# Moment rule for the pinning voltage

**Claim.** An n layer with donor profile $N(x)$ lies between two grounded p+ planes at $x=0$ and $x=d$. Its pinning voltage obeys

$$V_{\rm pin}+V_{\rm bi}=\frac{q}{\varepsilon}\int_0^{x_m}x\,N(x)\,dx ,\qquad \int_0^{x_m}x\,N(x)\,dx=\int_{x_m}^{d}(d-x)\,N(x)\,dx .$$

The second equation fixes $x_m$, and the first then gives the voltage.

## Conventions

I take $q>0$ as the elementary charge and $\varepsilon$ as the absolute permittivity, uniform in the layer. $N(x)$ is the net density of ionised donors, continuous on $[0,d]$ and positive for $0<x<d$. The electrostatic potential $\psi$ is measured from the p+ planes, so $\psi(0)=\psi(d)=0$.

The bias $V$ of the layer is positive when the electron quasi-Fermi level lies $qV$ below the Fermi level of the planes. Neutral n material of fixed doping keeps its electron density, so its potential rises by $V$ when the bias rises by $V$. I remove electrons until one thin neutral sheet is left. Electrons have energy $-q\psi$, so I place this last sheet at the maximum of $\psi$, at $x_m$. I define $V_{\rm bi}$ as the potential of neutral material with doping $N(x_m)$ at $V=0$, and $V_{\rm pin}$ as the bias at which the sheet vanishes. Hence

$$\psi(x_m)=V_{\rm pin}+V_{\rm bi},$$

with $\psi$ the potential of the fully depleted layer. What remains is to find the height of that maximum.

## Route 1: integrate outward from the field-free point

In the depleted layer Poisson's equation reads $\psi''=-qN/\varepsilon$. The right side is negative inside the layer, so $\psi$ is strictly concave. With zero at both ends it is positive in between and has one maximum, where $\psi'(x_m)=0$.

To the left of $x_m$ I integrate Poisson's equation from $x$ to $x_m$:

$$\psi'(x)=\frac{q}{\varepsilon}\int_x^{x_m}N(s)\,ds .$$

A second integration, from the plane at 0 to the maximum, gives

$$\psi(x_m)=\frac{q}{\varepsilon}\int_0^{x_m}dx\int_x^{x_m}N(s)\,ds .$$

The region of integration is $0\le x\le s\le x_m$. If I do the $x$ integral first, each $s$ collects a length $s$:

$$\psi(x_m)=\frac{q}{\varepsilon}\int_0^{x_m}s\,N(s)\,ds .$$

To the right of $x_m$ the slope is

$$\psi'(x)=-\frac{q}{\varepsilon}\int_{x_m}^{x}N(s)\,ds .$$

Since $\psi(d)=0$, integration from $x_m$ to $d$ gives

$$\psi(x_m)=\frac{q}{\varepsilon}\int_{x_m}^{d}dx\int_{x_m}^{x}N(s)\,ds=\frac{q}{\varepsilon}\int_{x_m}^{d}(d-s)\,N(s)\,ds ,$$

because each $s$ now collects the length $d-s$.

Both expressions are the same potential, so the two moments are equal at $x_m$. I still have to show that the equality selects no other point. The difference

$$D(x)=\int_0^x sN\,ds-\int_x^d(d-s)N\,ds$$

has the derivative $D'(x)=xN+(d-x)N=d\,N(x)$, which is positive inside the layer. So $D$ has a single zero, and it is $x_m$. This completes the first derivation.

## Route 2: add up charged sheets

Here I start from one sheet of areal charge $\sigma$ at $x=s$ between the grounded planes, with no other charge. The potential $v$ is linear on each side of the sheet and vanishes at both planes. Let its value at the sheet be $v_s$. The field is $v_s/(d-s)$ to the right and $-v_s/s$ to the left, and Gauss's law sets the jump:

$$\frac{v_s}{d-s}+\frac{v_s}{s}=\frac{\sigma}{\varepsilon}\quad\Rightarrow\quad v_s=\frac{\sigma}{\varepsilon}\,\frac{s(d-s)}{d}.$$

The straight lines to the planes are then

$$v(x)=\frac{\sigma}{\varepsilon d}\times\begin{cases}s\,(d-x), & x\ge s,\\ x\,(d-s), & x\le s.\end{cases}$$

The depleted layer is a stack of sheets with $\sigma=qN(s)\,ds$. Superposition gives the whole potential:

$$\psi(x)=\frac{q}{\varepsilon d}\Big[(d-x)\,A(x)+x\,B(x)\Big],$$

$$A(x)=\int_0^x sN(s)\,ds,\qquad B(x)=\int_x^d(d-s)N(s)\,ds .$$

So $\varepsilon\psi(x)/q$ is a weighted mean of the two moments, with weights $1-x/d$ and $x/d$.

Now I look for the maximum. From $A'=xN$ and $B'=-(d-x)N$, the terms containing $N$ cancel in the derivative:

$$\psi'(x)=\frac{q}{\varepsilon d}\Big[B(x)-A(x)\Big].$$

$A$ rises from zero and $B$ falls to zero. The bracket therefore changes sign once, from plus to minus, and $\psi$ has its maximum where $A(x_m)=B(x_m)$. At that point the weighted mean of two equal numbers is that number:

$$\psi(x_m)=\frac{q}{\varepsilon}A(x_m)=\frac{q}{\varepsilon}\int_0^{x_m}s\,N(s)\,ds .$$

This is the rule again.

The monotonic moments also give me a bracket. At any trial depth $x$, the value $A(x_m)$ lies between $A(x)$ and $B(x)$, so one guess for $x_m$ yields a lower and an upper bound on $V_{\rm pin}+V_{\rm bi}$.

## Check: uniform epitaxial n layer

For constant $N$ the moments are $Nx_m^2/2$ and $N(d-x_m)^2/2$. Their equality gives $x_m=d/2$, and

$$V_{\rm pin}+V_{\rm bi}=\frac{qNd^2}{8\varepsilon}.$$

Directly, the solution of Poisson's equation with zero at both planes is $\psi=qNx(d-x)/(2\varepsilon)$. Its value at mid-depth is the same.

For numbers I take a model layer with $N$ = 6 × 10¹⁶ cm$^{-3}$ and $d$ = 400 nm, an assumed relative permittivity of 12 and an assumed $V_{\rm bi}$ of 0.9 V.

| Quantity | Value |
|---|---|
| Depth of the maximum, $x_m$ | 200 nm |
| $V_{\rm pin}+V_{\rm bi}$ | 1.81 V |
| $V_{\rm pin}$ | 0.910 V |

Setting $V_{\rm pin}=0$ gives the thickness

$$d_0=\sqrt{\frac{8\varepsilon V_{\rm bi}}{qN}},$$

which is 282 nm for the same $N$, $\varepsilon$ and $V_{\rm bi}$. A thinner layer has a negative $V_{\rm pin}$: in this model it is already depleted at zero bias.

The uniform layer has a blind spot as a check. If I wrongly measured the lever arm from the maximum, with $x_m-x$ in place of $x$, the integral would still be $Nx_m^2/2$. A graded profile exposes the error, so I add $N(x)=N_0x/d$. The moments are

$$A(x)=\frac{N_0x^3}{3d},\qquad B(x)=\frac{N_0}{d}\left(\frac{d^3}{6}-\frac{d\,x^2}{2}+\frac{x^3}{3}\right).$$

Equality gives $x_m=d/\sqrt3$ and

$$V_{\rm pin}+V_{\rm bi}=\frac{qN_0d^2}{9\sqrt3\,\varepsilon}.$$

The direct solution $\psi=qN_0x(d^2-x^2)/(6\varepsilon d)$ has its maximum at the same depth and with the same height. The wrong lever arm would give $N_0x_m^3/(6d)$, half the correct moment. The trial depth $x=d/2$ brackets the moment between $N_0d^2/24$ and $N_0d^2/12$.

Where does the potential peak relative to the two moments? The plot shows $A(x)$, $B(x)$ and $\varepsilon\psi(x)/q$ in units of $N_0d^2$ for the graded profile $N(x)=N_0x/d$ between grounded planes. The potential curve stays between the moments and reaches its maximum where they cross, at $x_m/d$ = 0.577.

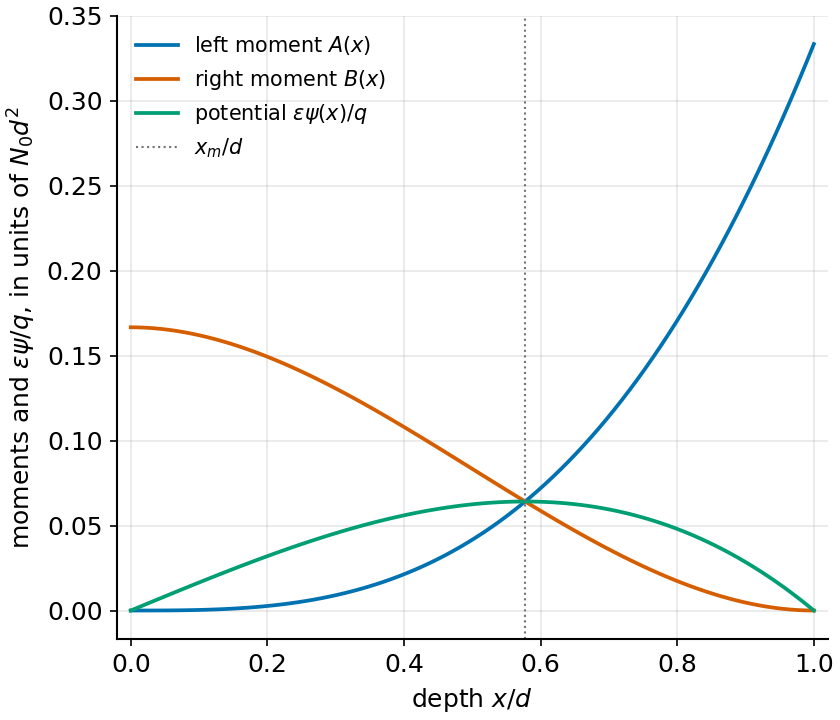

## What each route assumes

**Both routes** assume a one-dimensional, static layer of uniform permittivity. All net donors in it are ionised, and no mobile charge is left at pinning. The p+ planes are equipotentials, with no voltage drop inside them. Both routes also use the convention that the last neutral sheet sits at the potential maximum, with $V_{\rm bi}$ taken for the doping there.

**Route 1** assumes that the maximum lies inside the layer, which follows here from concavity and the grounded ends. Each moment uses one plane: the left moment needs $\psi(0)=0$, the right one $\psi(d)=0$. If I hold the second plane at a potential $U$ and the maximum stays inside, the left moment still gives $\psi(x_m)$. The right moment then gives $\psi(x_m)-U$, and the condition for $x_m$ becomes

$$\int_0^{x_m}xN\,dx-\int_{x_m}^{d}(d-x)N\,dx=\frac{\varepsilon U}{q}.$$

**Route 2** assumes superposition: the permittivity does not depend on the field, and the donor charge is fixed while the sheets are added. It builds both grounded planes into every sheet's potential, so a plane at $U$ requires the extra term $Ux/d$ in $\psi$. It does not presuppose an interior maximum. The sign change of $B-A$ supplies it, through the positivity of $N$.